Dear colleague,

When ferric ions oxidise tungsten and hydrogen peroxide turns the resulting ferrous ions back into ferric ones, the speed of that regeneration sets a ceiling on the polishing rate, however reactive the abraded surface is made. I derive the ceiling here for a slurry film sealed to iron, show how your rate data can tell you how close to it you are, and work through one case.

Premises

The tungsten surface is the plane x = 0, the pad is the plane x = h, and slurry fills the gap. The molar concentrations of Fe²⁺ and Fe³⁺ are c₂(x,t) and c₃(x,t), and that of peroxide is P. A prime means ∂/∂x, and a flux of ions counts as positive toward the pad. The results hold under four premises.

First, transport. The temperature is constant, any flow is parallel to the walls, and no concentration varies along the walls, so flow brings no net iron into any volume element. Migration in an electric field is left out. Both iron species obey Fick's law with the same constant diffusivity D.

Second, the surface. The metal is oxidised irreversibly by

W + 6 Fe³⁺ + 3 H₂O → WO₃ + 6 Fe²⁺ + 6 H⁺,

and no other oxidant takes electrons from it. Fe³⁺ is reduced at the rate kₛc₃(0,t) per unit area, where kₛ has the dimension of a velocity. Abrasion removes the oxide as fast as it forms and removes no unoxidised metal. Pressure, sliding speed and abrasive act through kₛ, which I treat as a constant independent of h, P and the iron concentration.

Third, the liquid. Ferric ions are regenerated by

2 Fe²⁺ + H₂O₂ + 2 H⁺ → 2 Fe³⁺ + 2 H₂O.

Fe²⁺ disappears at the rate qc₂ per unit volume, with q = kP and the stoichiometric factor included in the rate constant k. Peroxide and acidity are held uniform and constant, so q is a positive constant. No other reaction in the liquid changes the oxidation state of iron or takes it out of solution.

Fourth, the seal. No iron crosses the pad plane or deposits on the tungsten. The film starts with a uniform total iron concentration C.

The balance equations

Each species changes by diffusion and by the reaction in the liquid, which removes one Fe²⁺ for each Fe³⁺ it makes:

∂c₂/∂t = Dc₂″ − qc₂,  ∂c₃/∂t = Dc₃″ + qc₂.  (1)

At the tungsten, Fe³⁺ flows into the surface and Fe²⁺ flows out of it at the same rate. With the sign convention above,

−Dc₂′(0) = kₛc₃(0),  −Dc₃′(0) = −kₛc₃(0).  (2)

At the pad both fluxes vanish:

c₂′(h) = c₃′(h) = 0.  (3)

Each reduced ion takes one electron from the metal. The molar flux of electrons is therefore J = kₛc₃(0), counted positive for oxidation of tungsten, and the oxidation current density is FJ, with F the Faraday constant.

Total iron stays uniform

Let u = c₂ + c₃ − C. When the two equations (1) are added, the reaction terms cancel, and because the diffusivities are equal the sum closes as ∂u/∂t = Du″. Adding the conditions (2) gives u′(0) = 0, and (3) gives u′(h) = 0. Multiply the equation for u by 2u and integrate by parts, with all integrals here and below running from 0 to h:

d/dt ∫u² dx = −2D ∫u′² dx ≤ 0.

The integral of u² starts at zero, cannot grow and cannot be negative, so it stays zero. Hence

c₃ = C − c₂  (4)

at every position and time, and a single unknown function remains.

The steady state

With the time derivative set to zero, the first of equations (1) becomes c₂″ = c₂/λ², where

λ = √(D/q),  φ = h/λ = h√(q/D).

The length λ measures how far a ferrous ion diffuses during its mean lifetime 1/q, and φ is the gap in units of that length. The general solution is a combination of cosh[(h − x)/λ] and sinh[(h − x)/λ]. The second function has a nonzero slope at x = h, so (3) excludes it. Normalising the first to the surface value gives

c₂(x) = c₂(0) cosh[(h − x)/λ] / cosh φ.  (5)

Differentiating at x = 0 gives the ferrous flux leaving the surface, which by (2) equals J:

J = −Dc₂′(0) = (D/λ) tanh φ · c₂(0) = m c₂(0).  (6)

Since D/λ = √(Dq), the coefficient is

m = √(Dq) tanh(h√(q/D)).  (7)

I call m the regeneration velocity. It contains the properties of the film and none of the surface.

The surface rate law, with (4), gives a second expression for the same flux, J = kₛ[C − c₂(0)]. Equating it to (6) fixes the fraction θ of the iron at the surface that is ferrous:

θ = c₂(0)/C = kₛ/(kₛ + m).  (8)

This lies between 0 and 1, and the profile (5) falls monotonically toward the pad while staying positive, so both concentrations are positive throughout the gap. Substituting (8) into (6) gives the result:

J = kₛC / [1 + kₛ/(√(Dq) tanh(h√(q/D)))].  (9)

Equivalently, C/J = 1/kₛ + 1/m, so the reciprocal velocities of the surface step and of regeneration add.

We can check the balance over the whole film. Integrating (5) gives ∫c₂ dx = c₂(0)λ tanh φ, and qλ = √(Dq), so

q ∫c₂ dx = m c₂(0) = J.  (10)

The liquid thus regenerates ferric ions at the rate at which the surface consumes them.

The film reaches this state

Let w(x,t) be the difference between the actual ferrous concentration and the steady profile. By subtraction, and using (4), it obeys ∂w/∂t = Dw″ − qw, with Dw′(0) = kₛw(0) and w′(h) = 0. Multiplying by 2w and integrating by parts gives

d/dt ∫w² dx = −2kₛw(0)² − 2D ∫w′² dx − 2q ∫w² dx ≤ −2q ∫w² dx.

The root-mean-square departure from the steady profile therefore decays at least as fast as exp(−qt). Whatever share of the iron you load as ferrous, the film tends to the same steady state, with the flux (9).

The regeneration limit

Equation (9) increases with kₛ, and as kₛ → ∞ it approaches

J∞ = mC = C√(Dq) tanh φ.  (11)

In this limit θ → 1: the iron at the surface is all ferrous, and the metal takes up ferric ions as fast as they arrive. For finite kₛ, equations (6) and (8) give J = θJ∞. So θ is also the fraction of the ceiling that you have reached, and no increase of kₛ can raise the flux by more than the factor 1/θ.

Because tanh φ is smaller than both φ and 1, the ceiling lies below both qhC and √(Dq)C. These bounds are its two asymptotes. For a thin gap, φ ≪ 1, expansion of the hyperbolic tangent gives

J∞ = qhC (1 − φ²/3 + …).

The whole film then regenerates iron at the same rate, and D drops out of the leading term. For a thick gap, φ ≫ 1, the identity 1 − tanh φ = 2/(exp(2φ) + 1) shows that J∞ falls short of √(Dq)C by a fraction smaller than 2 exp(−2φ). Regeneration then takes place in a layer of effective thickness λ next to the metal, and h drops out of the leading term.

Each tungsten atom gives up six electrons. With Ω the molar volume of the metal, the removal rate and its ceiling are

v = ΩJ/6,  v∞ = ΩJ∞/6.  (12)

Adding three times the liquid reaction to the surface reaction gives W + 3 H₂O₂ → WO₃ + 3 H₂O, in which iron and acid cancel. Holding P constant therefore requires a peroxide supply of J/2 per unit area. The film contains Ph per unit area, so its peroxide is turned over in the time τ = 2Ph/J.

What your rate data determine

The rate is proportional to C for every value of θ, so varying the iron content cannot separate surface control from regeneration control. Varying the peroxide and the gap can. From (9), ∂ln J/∂ln m = θ. In (7), the logarithmic derivative of tanh φ with respect to φ, multiplied by φ, is

g = φ/(sinh φ cosh φ) = 2φ/sinh 2φ.

Since sinh z/z is a power series in z² with positive coefficients, g falls monotonically from 1 to 0 as φ grows. Both φ and the prefactor √(Dq) are proportional to √P, while h enters through φ alone. The chain rule then gives the apparent orders

nₚ = ∂ln v/∂ln P = θ(1 + g)/2,  nₕ = ∂ln v/∂ln h = θg.  (13)

At the ceiling, the order in peroxide runs from 1 in a thin gap to 1/2 in a thick one. Eliminating g gives

θ = 2nₚ − nₕ.  (14)

Two logarithmic slopes thus tell you how near the ceiling you are, without knowledge of any rate constant. The ratio nₕ/θ then gives g and hence φ. If you also know J, C and h, the remaining parameters follow in turn: kₛ = J/[(1 − θ)C], m = J/(θC), q = mφ/(h tanh φ) and D = qh²/φ².

A numerical illustration

Take tungsten under a film with h = 20 µm, containing iron at C = 10 mol/m³ and peroxide at P = 500 mol/m³. I assume the round model values D = 500 µm²/s, k = 0.01 m³/(mol s), kₛ = 200 µm/s and Ω = 10 cm³/mol. The figures that follow belong to this model and are not measured properties of tungsten or of a slurry.

The regeneration rate constant is q = 5 s⁻¹, so λ = 10 µm and φ = 2. Equation (7) gives m = 48.2 µm/s, which is smaller than kₛ, and (8) gives θ = 0.806. The ferrous fraction falls from this value at the metal to 0.214 at the pad.

By (9) the electron flux is J = 3.88 × 10⁻⁴ mol/(m² s), a current density of 37.5 A/m². The removal rate is v = 38.8 nm per minute, against a ceiling of v∞ = 48.2 nm per minute. If all the iron at the surface were ferric, the same kₛ would give 200 nm per minute. Departures from the steady profile decay with a time constant no longer than 1/q = 0.200 s, and the peroxide turnover time is τ = 51.5 s.

The slopes you would measure are nₚ = 0.462 and nₕ = 0.118. Doubling kₛ raises the removal rate by 11 percent, and raising it without bound gains 24 percent. Doubling the peroxide at the original kₛ gains 34 percent, more than any increase in surface reactivity can give in this film.

The removal rate levels off once kₛ is well above m, as you can see in the plot of v against kₛ for P = 500 and 1000 mol/m³, with h, C, D, k and Ω held at the values above. Doubling the peroxide lifts the ceiling from 48.2 to 70.2 nm per minute, and at kₛ = 200 µm/s the upper curve has already passed the ceiling of the lower one. At small kₛ the surface step controls the rate and the two curves merge.

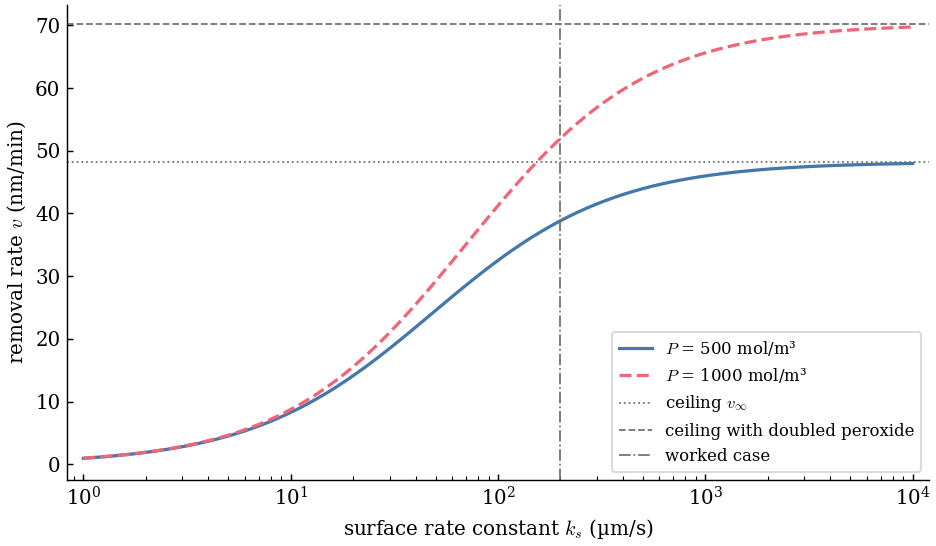

